# The Ward identity and the cancellation of $Z$

## Premises

**Model.** Doped graphene is represented by an assumed model: one isotropic conduction band of dispersion $vk$, cut off at a finite momentum, with four flavours (spin and valley). At electron density $n$ it is filled to $k_F=\sqrt{\pi n}$. The valence band and the surroundings enter through a dielectric constant $\kappa$. The spinor overlap between $\mathbf k$ and $\mathbf k+\mathbf q$ is set to its $q=0$ value, 1. The Hamiltonian $H$ conserves the electron number $\hat N$, and the electrons interact, on a neutralising background, through

$$U(q)=\frac{2\pi a\hbar v}{q},\qquad a=\frac{e^2}{4\pi\epsilon_0\kappa\hbar v}.$$

**Conventions.** From here on $\hbar=1$. The temperature is zero, energies are measured from the chemical potential $\mu$, and $G(1,2)=-i\langle T\psi(1)\psi^\dagger(2)\rangle$ is time ordered. Time transforms are $\Sigma(\varepsilon)=\int dt\,e^{i\varepsilon t}\Sigma(t)$. Dyson's equation reads

$$G^{-1}(\mathbf k,\varepsilon)=\varepsilon-\xi_k-\Sigma(\mathbf k,\varepsilon),\qquad \xi_k=vk-\mu ,$$

where $\Sigma$ contains exchange and correlation but no Hartree term. The vertex is the response to the total potential energy $V$, applied plus Hartree:

$$\Gamma=-\frac{\delta G^{-1}}{\delta V}=1+\frac{\delta\Sigma}{\delta V}.\tag{1}$$

The function $\Gamma(\mathbf k,\varepsilon;\mathbf q,\omega)$ takes an electron from $(\mathbf k,\varepsilon)$ to $(\mathbf k+\mathbf q,\varepsilon+\omega)$. Hedin's equations for the self-energy, the polarisation and the screened interaction are

$$\Sigma(\mathbf k,\varepsilon)=i\int\frac{d^2q\,d\omega}{(2\pi)^3}\,e^{i\omega0^+}G(\mathbf k+\mathbf q,\varepsilon+\omega)\,W(q,\omega)\,\Gamma(\mathbf k,\varepsilon;\mathbf q,\omega),\tag{2}$$

$$P(q,\omega)=-4i\int\frac{d^2k\,d\varepsilon}{(2\pi)^3}\,G(\mathbf k+\mathbf q,\varepsilon+\omega)\,G(\mathbf k,\varepsilon)\,\Gamma(\mathbf k,\varepsilon;\mathbf q,\omega),\tag{3}$$

and $W=U/(1-UP)$. Self-consistent $GW$ (scGW) means putting $\Gamma=1$ in (2) and (3) while $G$ solves Dyson's equation.

**Regularity.** Three properties are taken as premises.

- (A) For the states considered, at or next to the Fermi level, $G^{-1}$ has a simple real zero $E_k$, at which $\Sigma$ is differentiable. Quasiparticle damping is thus set to zero.
- (B) $\Gamma$ and $P$ are continuous as $q\to0$ at fixed $\omega\neq0$.
- (C) As $q$ and $\omega$ both tend to zero, the kernel $\delta\Sigma/\delta G$ has a limit independent of their ratio. So has the product $GG$, once the contribution of its two quasiparticle poles is removed.

## 1. At "a uniform potential is a pure gauge"

The step to supply is the transformation of $\Sigma$. Add $V(t)\hat N$ to $H$. Since $\hat N$ commutes with $H$, the evolution operator gains the factor $e^{-i\theta(t)\hat N}$, with $\dot\theta=V$. The field operator removes one electron, so $e^{i\theta\hat N}\psi\,e^{-i\theta\hat N}=e^{-i\theta}\psi$, and

$$G_V(t_1,t_2)=e^{-i\theta(t_1)}\,G(t_1-t_2)\,e^{i\theta(t_2)}.\tag{4}$$

At equal times the phases cancel. The density and the Hartree potential are therefore unchanged, and the applied $V$ is also the total $V$ required in (1).

The inverse of (4) carries the same two phases. So does the free part of that inverse, because

$$\left(i\partial_t-V\right)e^{-i\theta}\phi=e^{-i\theta}\,i\partial_t\phi$$

for any function $\phi(t)$. The self-energy is the difference between the free and the full inverse, and hence

$$\Sigma_V(t_1,t_2)=e^{-i\theta(t_1)}\,\Sigma(t_1-t_2)\,e^{i\theta(t_2)}.\tag{5}$$

An instantaneous self-energy, proportional to $\delta(t_1-t_2)$, is left unchanged by (5). The vertex correction at $q=0$ thus comes from the retarded interaction, that is, from the frequency dependence of $\Sigma$.

## 2. At "hence the vertex is a derivative of the self-energy"

A finite difference comes first. In linear response one Fourier component suffices, so take $V=V_0e^{-i\omega t}$ and $\theta=iV_0e^{-i\omega t}/\omega$. To first order in $V_0$, (5) gives

$$\delta\Sigma(t_1,t_2)=-i\left[\theta(t_1)-\theta(t_2)\right]\Sigma(t_1-t_2)=\frac{V_0}{\omega}\left(e^{-i\omega t_1}-e^{-i\omega t_2}\right)\Sigma(t_1-t_2).$$

Let this kernel act on an incoming wave $e^{-i\varepsilon t_2}$. In the first term $\Sigma$ meets the frequency $\varepsilon$, and in the second it meets $\varepsilon+\omega$:

$$\int dt_2\,\delta\Sigma(t_1,t_2)\,e^{-i\varepsilon t_2}=\frac{V_0}{\omega}\left[\Sigma(\varepsilon)-\Sigma(\varepsilon+\omega)\right]e^{-i(\varepsilon+\omega)t_1}.$$

The coefficient of $V_0e^{-i(\varepsilon+\omega)t_1}$ is $\delta\Sigma/\delta V$. Inserting it in (1) gives the Ward identity

$$\Gamma(\mathbf k,\varepsilon;0,\omega)=1-\frac{\Sigma(\mathbf k,\varepsilon+\omega)-\Sigma(\mathbf k,\varepsilon)}{\omega}=\frac{G^{-1}(\mathbf k,\varepsilon+\omega)-G^{-1}(\mathbf k,\varepsilon)}{\omega}.\tag{6}$$

By (B), this is also the limit $q\to0$ at fixed $\omega$. Taking $\omega\to0$ afterwards defines

$$\Gamma^\omega(\mathbf k,\varepsilon)\equiv\lim_{\omega\to0}\lim_{q\to0}\Gamma=1-\frac{\partial\Sigma(\mathbf k,\varepsilon)}{\partial\varepsilon}.\tag{7}$$

## 3. At "$G=ZG_0$ plus an incoherent part"

The meaning of $G_0$ has to be fixed. By (A), $E_k=\xi_k+\Sigma(\mathbf k,E_k)$, and near this energy $G^{-1}=(1-\partial_\varepsilon\Sigma)(\varepsilon-E_k)$ to first order. Therefore

$$G=ZG_0+G_{\rm inc},\qquad G_0=\frac1{\varepsilon-E_k+i0\,\mathrm{sgn}E_k},\qquad \frac1Z=1-\left.\frac{\partial\Sigma}{\partial\varepsilon}\right|_{E_k},\tag{8}$$

with $(\varepsilon-E_k)\,G_{\rm inc}\to0$ as $\varepsilon\to E_k$. Here $G_0$ has unit weight and its pole lies at the quasiparticle energy $E_k$, not at the bare energy $\xi_k$.

In the Lehmann representation $G=\int d\varepsilon'A(\varepsilon')/(\varepsilon-\varepsilon'+i0\,\mathrm{sgn}\,\varepsilon')$, the spectral function $A$ is non-negative and integrates to 1. The pole takes the weight $Z$ and the incoherent part takes $1-Z$, so $0<Z\le1$. Comparison of (7) with (8) gives

$$\boxed{\Gamma^\omega(\mathbf k,E_k)=\frac1Z}\tag{9}$$

The same derivative that reduces the weight of the pole enlarges the vertex.

## 4. At "the $Z$ cancels in $GW\Gamma$"

Put the external electron on shell, $\varepsilon=E_k$, and consider the part of (2) in which the limit (9) applies. The pole term of the integrand is

$$ZG_0\cdot W\cdot\frac1Z=G_0W .$$

This leaves the term $G_{\rm inc}W\Gamma$ and the finite frequencies to be accounted for. The finite difference (6) handles both. Multiply it by the full internal propagator:

$$G(\mathbf k,\varepsilon+\omega)\,\Gamma(\mathbf k,\varepsilon;0,\omega)=\frac{1-G(\mathbf k,\varepsilon+\omega)\,G^{-1}(\mathbf k,\varepsilon)}{\omega}.\tag{10}$$

On shell $G^{-1}(\mathbf k,E_k)=0$, and the right side becomes $1/\omega$. That is the value of $G_0$ at $E_k+\omega$. At $\omega=0$ the pole of $G$ supplies the same $i0$ prescription as that of $G_0$, so

$$\boxed{G(\mathbf k,E_k+\omega)\,\Gamma(\mathbf k,E_k;0,\omega)=G_0(\mathbf k,E_k+\omega)}\tag{11}$$

at every $\omega$. The incoherent part has not been dropped: the frequency dependence of the vertex cancels it together with $Z$.

Thus $GW\Gamma$ reduces to $G_0W$ for the exchange of long-wavelength quanta of $W$. The premises are an on-shell external electron and the replacement of $G\Gamma$ by its $q\to0$ limit. Off shell the second term of (10) survives, so (11) fixes the value of this part of $\Sigma$ at $E_k$ and does not fix its slope.

## 5. At "first $q\to0$, then $\omega\to0$"

The order matters because of the two quasiparticle poles in a product $GG$. The frequency integral of two factors $G_0$ vanishes when their poles lie on the same side of the real axis. Otherwise one residue is picked up:

$$-i\int\frac{d\varepsilon}{2\pi}\,G_0(\mathbf k+\mathbf q,\varepsilon+\omega)\,G_0(\mathbf k,\varepsilon)=\frac{n_{\mathbf k}-n_{\mathbf k+\mathbf q}}{\omega+E_{\mathbf k}-E_{\mathbf k+\mathbf q}}.\tag{12}$$

Here $n_{\mathbf k}$ is 1 for $E_k<0$ and 0 otherwise, and $\omega$ stands for $\omega+i0\,\mathrm{sgn}\,\omega$.

Let $v^*=dE_k/dk$ at $k_F$, and let $\varphi$ be the angle between $\mathbf k$ and $\mathbf q$. For small $q$ the energy difference is $E_{\mathbf k+\mathbf q}-E_{\mathbf k}=v^*q\cos\varphi$, and the numerator is $\delta(E_k)\,v^*q\cos\varphi$. As $q$ and $\omega$ vanish, the two poles pinch the real axis at $\varepsilon=0$. With premise (C), the product $K=-iGG$ therefore splits as

$$K=K^\omega+Z^2L,\qquad L=2\pi\delta(\varepsilon)\,\delta(E_k)\,\frac{\cos\varphi}{s-\cos\varphi},\qquad s=\frac{\omega}{v^*q},\tag{13}$$

where $K^\omega$ is independent of $s$. By isotropy $Z$ is constant on the Fermi circle.

Taking $q\to0$ first means $s\to\infty$, and then $L=0$. Taking $\omega\to0$ first means $s=0$, and the angular factor is $-1$. The integral of $L$, with the measure of (3), is the long-wavelength Lindhard function of the quasiparticles:

$$P_L=N\int_0^{2\pi}\frac{d\varphi}{2\pi}\,\frac{\cos\varphi}{s-\cos\varphi},\qquad N=\frac{2k_F}{\pi v^*}.\tag{14}$$

It equals $-N$ at $s=0$ and $N\left(s/\sqrt{s^2-1}-1\right)$ for $s>1$.

## 6. At "the $Z$ factors also cancel in $P$"

Equation (3) has two propagators and one vertex. Multiplying $Z^2L$ by $1/Z$ would leave one factor $Z$, so a second $1/Z$ has to be found.

Begin at $q=0$. By (6), the integrand of (3) is

$$G(\varepsilon+\omega)\,G(\varepsilon)\,\Gamma=\frac{G(\varepsilon)-G(\varepsilon+\omega)}{\omega}.$$

Since $G$ falls off as $1/\varepsilon$, shifting the integration variable produces no boundary term. The two integrals cancel:

$$P(0,\omega)=0\qquad(\omega\neq0).\tag{15}$$

Now allow any $s$. Use a matrix notation in which a product means integration with $4\int d^2k\,d\varepsilon/(2\pi)^3$, the matrix $K$ is diagonal, and $u$ is the constant function 1. Let $I=i\,\delta\Sigma/\delta G$, averaged over flavours. At vanishing transfer $I$ is symmetric, being a second derivative of the Luttinger–Ward functional. The chain rule in (1), with $\delta G=G\Gamma G\,\delta V$, gives the Bethe–Salpeter equation for the vertex, and (3) becomes a scalar product:

$$\Gamma=u+IK\Gamma,\qquad P=u^TK\Gamma .$$

Insert (13) and move the regular term to the left, so that $(1-IK^\omega)\Gamma=u+Z^2IL\Gamma$. Its solution obeys

$$\Gamma=\Gamma^\omega+Z^2TL\Gamma,\qquad \Gamma^\omega=(1-IK^\omega)^{-1}u,\qquad T=(1-IK^\omega)^{-1}I.\tag{16}$$

This $\Gamma^\omega$ is the vertex at $L=0$, which is the limit (7). Substituting (16) in the term $u^TK^\omega\Gamma$ of $P$ gives

$$P=u^TK^\omega\Gamma^\omega+Z^2\left(u^T+u^TK^\omega T\right)L\Gamma .$$

The first term is the limit of (15) and vanishes. The matrix $T=I+IK^\omega I+\dots$ is symmetric, and $u+TK^\omega u=\Gamma^\omega$. The bracket is therefore the transpose of $\Gamma^\omega$:

$$P=Z^2\,(\Gamma^\omega)^TL\,\Gamma .$$

This is the missing vertex. It is built from $K^\omega$, the part of $GG$ that contains the incoherent contributions.

The matrix $L$ confines all arguments to the Fermi circle, where $\Gamma^\omega=u/Z$ by (9). Define the Landau interaction on that circle by $f=Z^2T$. Then (16) reads $Z\Gamma=u+fL\,(Z\Gamma)$, and

$$\boxed{Z\Gamma=(1-fL)^{-1}u,\qquad P=u^TL\,(1-fL)^{-1}u}\tag{17}$$

No explicit $Z$ remains in $P$, which is determined by $k_F$, $v^*$ and $f$. For $f=0$ it equals $P_L$.

Two consequences follow. First, for an angle-independent $f$, (17) gives $Z\Gamma=1/(1-fP_L)$. The static limit is then $\Gamma=1/[Z(1+Nf)]$, which differs from (9) unless $f=0$.

Second, for large $s$ expand the angular factor of $L$ as $\cos\varphi/s+\cos^2\varphi/s^2$. To order $s^{-2}$, the terms $u^TLu$ and $u^TLfLu$ give

$$P=\frac{N(1+F_1)}{2s^2},\qquad F_1=N\int_0^{2\pi}\frac{d\chi}{2\pi}\,f(\chi)\cos\chi ,\tag{18}$$

where $\chi$ is the angle between the two momenta in $f$. With $U\propto1/q$, the plasmon condition $UP=1$ yields $\omega_q\propto\sqrt q$. Along this branch $\omega\to0$ while $s\to\infty$, so long-wavelength plasmons are exchanged in the order of limits required by (9).

## 7. At "scGW keeps $Z$ in $\Sigma$ and $Z^2$ in $P$"

Set $\Gamma=1$ and keep the dressed propagator. Equations (8) and (13), with the $Z$ and $v^*$ of the scGW solution, give

$$\boxed{\Sigma_{\rm scGW}=Z\,(iG_0W)+iG_{\rm inc}W,\qquad P_{\rm scGW}=Z^2P_L+u^TK^\omega u}\tag{19}$$

where the products in $\Sigma$ are integrated as in (2). The quasiparticle pole now enters $\Sigma$ with weight $Z$, against weight 1 in (11). The term $u^TK^\omega u$ is independent of $s$, so it cannot replace the missing $(1-Z^2)P_L$.

The constraint (15) is lost as well. Insert the Lehmann representation for both propagators and apply (12) to each pair of poles. For $\omega>0$,

$$\mathrm{Im}\,P_{\rm scGW}(0,\omega)=-4\pi\int\frac{d^2k}{(2\pi)^2}\int_{-\omega}^0d\varepsilon\,A(\mathbf k,\varepsilon)\,A(\mathbf k,\varepsilon+\omega).$$

The integrand is non-negative. The result is nonzero when a range of momenta has spectral weight on both sides of the Fermi level, separated by $\omega$. This $P$ then describes a density response to a uniform potential, which (4) excludes.

The scGW equations are nevertheless gauge covariant. The phases of (4) cancel in $G(1,2)G(2,1)$, so $W$ is unchanged, and $iG(1,2)W(1,2)$ transforms as in (5). The derivative $1+\delta\Sigma/\delta V$ of the scGW solution therefore obeys (6) and tends to $1/Z$. The vertex used inside the same equations is 1, and the two agree in this limit if and only if $Z=1$.

## 8. In numbers: a hole near the Fermi level of doped graphene

Take a density of 10¹² cm⁻², an assumed velocity $v$ of 10⁶ m/s and an assumed $\kappa$ of 2.5. For the screening, assume $v^*=v$ and $f=0$. Then the Fermi energy $E_F=vk_F$ is 117 meV and $a$ is 0.875. Keep the interaction for $q<q_c$, with an assumed ratio $q_c/k_F$ of 0.2, and use (18) throughout this range. All results below belong to this model.

**The interaction.** Equation (18) becomes $P=E_Fq^2/(\pi\omega^2)$, so that

$$W=U+M_q^2\,\frac{2\omega_q}{\omega^2-\omega_q^2+i0},\qquad \omega_q^2=2avE_Fq,\qquad M_q^2=\tfrac12U\omega_q .$$

The highest plasmon energy $\omega_c$, at $q_c$, is 69.0 meV. Using $dq=\omega_q\,d\omega_q/(avE_F)$, the coupling per unit plasmon energy is

$$J(\nu)=\int_{q<q_c}\frac{d^2q}{(2\pi)^2}\,M_q^2\,\delta(\nu-\omega_q)=\frac{\nu^2}{2E_F},\qquad 0<\nu<\omega_c .$$

Place the hole at $k=k_F-q_c$, so that every state $\mathbf k+\mathbf q$ is occupied, and assume no recoil, $E_{\mathbf k+\mathbf q}=E_{\mathbf k}$. The hole is then a single level coupled to oscillators. Each mode acts on it as a uniform potential does, and (6) holds for every retained $q$. The instantaneous term $U$ acts on the total occupation, which is 1 with or without the vertex. Include this constant in the level position $E_x$.

**With the vertex.** All singularities of $G\Gamma$ lie in the upper half of the $\omega$ plane. Closing the contour of (2) below picks up the plasmon pole and gives the correlation part

$$\Sigma_c(\varepsilon)=\int_0^{\omega_c}d\nu\,J(\nu)\,G(\varepsilon+\nu)\,\Gamma(\varepsilon;0,\nu).\tag{20}$$

At the quasiparticle energy $E$, (11) replaces $G\Gamma$ by $1/\nu$:

$$\Sigma_c(E)=\int_0^{\omega_c}d\nu\,\frac{J(\nu)}{\nu}=\frac{\omega_c^2}{4E_F}\equiv\Delta .$$

**Direct solution.** With the hole present, each mode has the Hamiltonian $\omega_qb^\dagger b+M_q(b+b^\dagger)$. Completing the square lowers its energy by $M_q^2/\omega_q$. Summed over modes, the energy needed to remove the electron falls by $\Delta$. Hence $E=E_x+\Delta$, in agreement with the $G_0W$ value.

The original vacuum is a coherent state of the displaced oscillators. Each mode therefore holds a Poisson-distributed number of quanta, with mean $M_q^2/\omega_q^2$. A final state of total plasmon energy $x$ contributes to $A$ at $E-x$. The average of $e^{-x\tau}$ factorises over the modes:

$$B=\int dx\,A(E-x)\,e^{-x\tau}=\exp\int_0^{\omega_c}d\nu\,\frac{J(\nu)}{\nu^2}\left(e^{-\nu\tau}-1\right)=\exp\left[-\lambda+\lambda\,\frac{1-e^{-y}}{y}\right],$$

with $y=\omega_c\tau$ and $\lambda=\omega_c/(2E_F)$. The limit $\tau\to\infty$ selects the pole, so $Z=e^{-\lambda}$. Here $\lambda$ is 0.296, the weight $Z$ is 0.744, and the vertex (9) is 1.34.

**Without the vertex.** Keep the same $G$ and $W$, and put $\Gamma=1$ in (20). Write $G(E+\nu)=\int dx\,A(E-x)/(\nu+x)=\int_0^\infty d\tau\,e^{-\nu\tau}B$. With $t=\nu/\omega_c$ this gives $\Sigma_c(E)=\rho\Delta$, where

$$\rho=\int_0^\infty dy\,w(y)\,B(y),\qquad w(y)=2\int_0^1dt\,t^2e^{-ty}=\frac{4-2(y^2+2y+2)\,e^{-y}}{y^3}.$$

The weight $w$ is positive and integrates to 1, while $B$ falls from 1 to $Z$. Therefore $Z<\rho<1$: the incoherent term of (19) restores part of the missing shift, but not all of it. Numerical integration gives a $\rho$ of 0.888.

The shift without the vertex, $\rho\Delta$, falls further short of the $GW\Gamma$ value $\Delta$ as the coupling $\lambda\propto\sqrt{q_c}$ grows. The plot shows both in units of $\Delta$ against $q_c/k_F$, with $\kappa$ held at 2.5, together with the pole and incoherent terms that add up to $\rho$. The pole term drops with $Z$, and at every cutoff the incoherent term makes up only part of the difference.

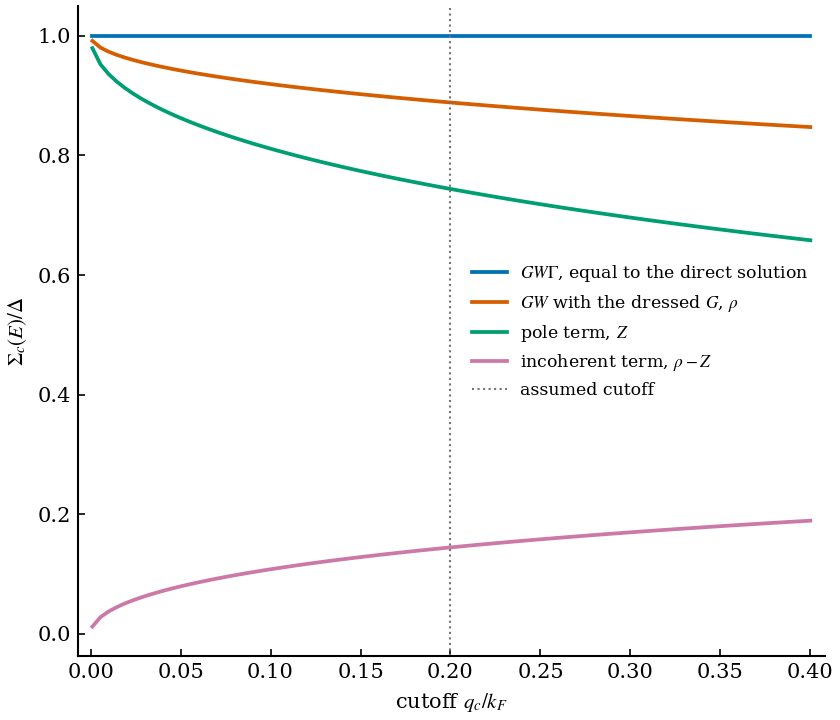

| Evaluation of $\Sigma_c(E)$ | Formula | Value (meV) |
|---|---|---|
| $GW\Gamma$, equal to $G_0W$ and to the direct solution | $\Delta$ | 10.2 |
| $GW$ with the dressed $G$ | $\rho\Delta$ | 9.07 |
| Pole term of that $GW$ | $Z\Delta$ | 7.59 |
| Incoherent term of that $GW$ | $(\rho-Z)\Delta$ | 1.48 |

Dressing $G$ without the vertex thus loses 11 % of the shift. If the same $Z$ is assumed on the Fermi circle, the quasiparticle term of the polarisation in (19) is multiplied by $Z^2$, which is 0.553. Since $\omega_q^2$ is proportional to the coefficient of $q^2/\omega^2$ in $P$, that term taken alone puts the plasmon at $q_c$ at $Z\omega_c$, or 51.3 meV. The two factors $1/Z$ that lead to (17) return it to 69.0 meV.